# Reading amplifier noise from a gain map

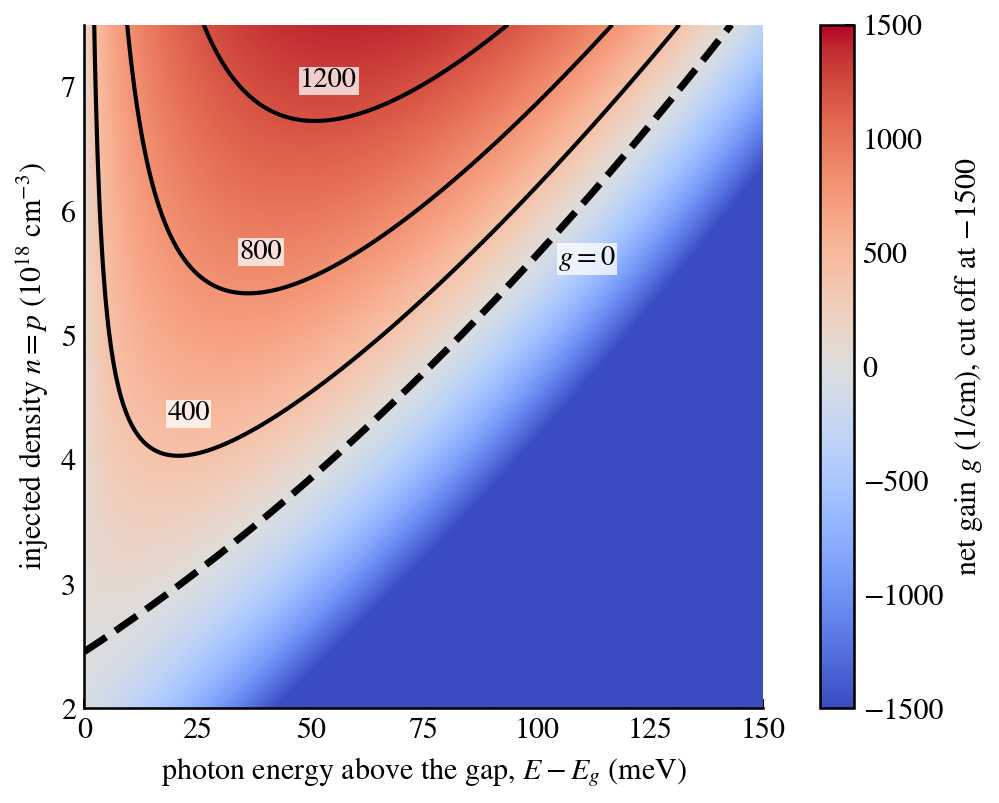

The map shows the calculated net gain of a bulk direct-gap semiconductor at 400 K, where $k_BT = 34.5$ meV. The model has parabolic bands, with electrons and holes each in thermal equilibrium within their own bands. It leaves out line broadening and gap shrinkage.

An optical amplifier made of this material is operated at the **lowest point of the 800 cm⁻¹ contour**. Its noise depends on the spontaneous-emission factor

$$n_{sp}=\frac{f_e f_h}{f_e+f_h-1},$$

where $f_e$ and $f_h$ are the occupations of the electron and hole states joined by the photon. This is the spontaneous emission rate into one optical mode, divided by the net stimulated rate per photon in that mode. Its lower limit in a gain medium is 1.

Which value is closest to $n_{sp}$ at the operating point?

- **A.** 1.07
- **B.** 1.25
- **C.** 1.5
- **D.** 5

## Answer: B

For Fermi distributions, the ratio of stimulated emission to absorption is

$$\frac{f_e f_h}{(1-f_e)(1-f_h)}=e^{\delta/k_BT},$$

where $\delta$ is the separation of the quasi-Fermi levels minus the photon energy. On the dashed line the two processes balance, so $\delta=0$. The quasi-Fermi levels depend only on density, so at any other point $\delta$ is the horizontal distance to the dashed line.

From the bottom of the 800 contour, go right at constant density until you meet that line. The distance is about 56 meV, which gives

$$n_{sp}=\frac{1}{1-e^{-\delta/k_BT}}\approx\frac{1}{1-e^{-56/34.5}}\approx1.25.$$

An error of 3 meV in the distance changes this by only about 0.03. Heavy and light holes share one quasi-Fermi level, so both transitions have the same $n_{sp}$ at a given photon energy, and their separate contributions to the gain aren't needed.

The result is close to 1 even though the hole states are mostly empty. For the heavy-hole transition at this point, the model gives $f_e\approx0.95$ and $f_h\approx0.21$. The denominator of $n_{sp}$ is $f_h-(1-f_e)$, the hole occupation minus the vacant fraction of the electron states. Here it is $0.21-0.05=0.16$, against a numerator of 0.20. The noise is low because electron vacancies are much scarcer than holes. If $f_h$ fell towards 0.05 at the same $f_e$, the gain would vanish and $n_{sp}$ would diverge.

## Why the others fail

**A** uses the whole distance from the left axis to the dashed line. That gives $n_{sp}$ for photons at the band gap, at the same density. The operating photon energy lies higher, so part of that distance has already been used up.

**C** uses the distance from the left axis to the operating point. This is the photon's excess energy over the gap, which says nothing about inversion until it is compared with the quasi-Fermi level separation.

**D** is $e^{\delta/k_BT}$ itself, the ratio of stimulated emission to absorption. The noise factor compares spontaneous emission with the *difference* between those two processes: $5/(5-1)=1.25$.

The same construction separates points that the colour scale treats as equal. Follow the 800 contour up to the top edge of the map, where its two branches have the same density and the same gain. Their distances to the dashed line give $n_{sp}\approx1.0$ on one branch and about 1.9 on the other. The quieter one is the branch farther from transparency.

Run time: a run of the calculation behind this needed 0.08 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
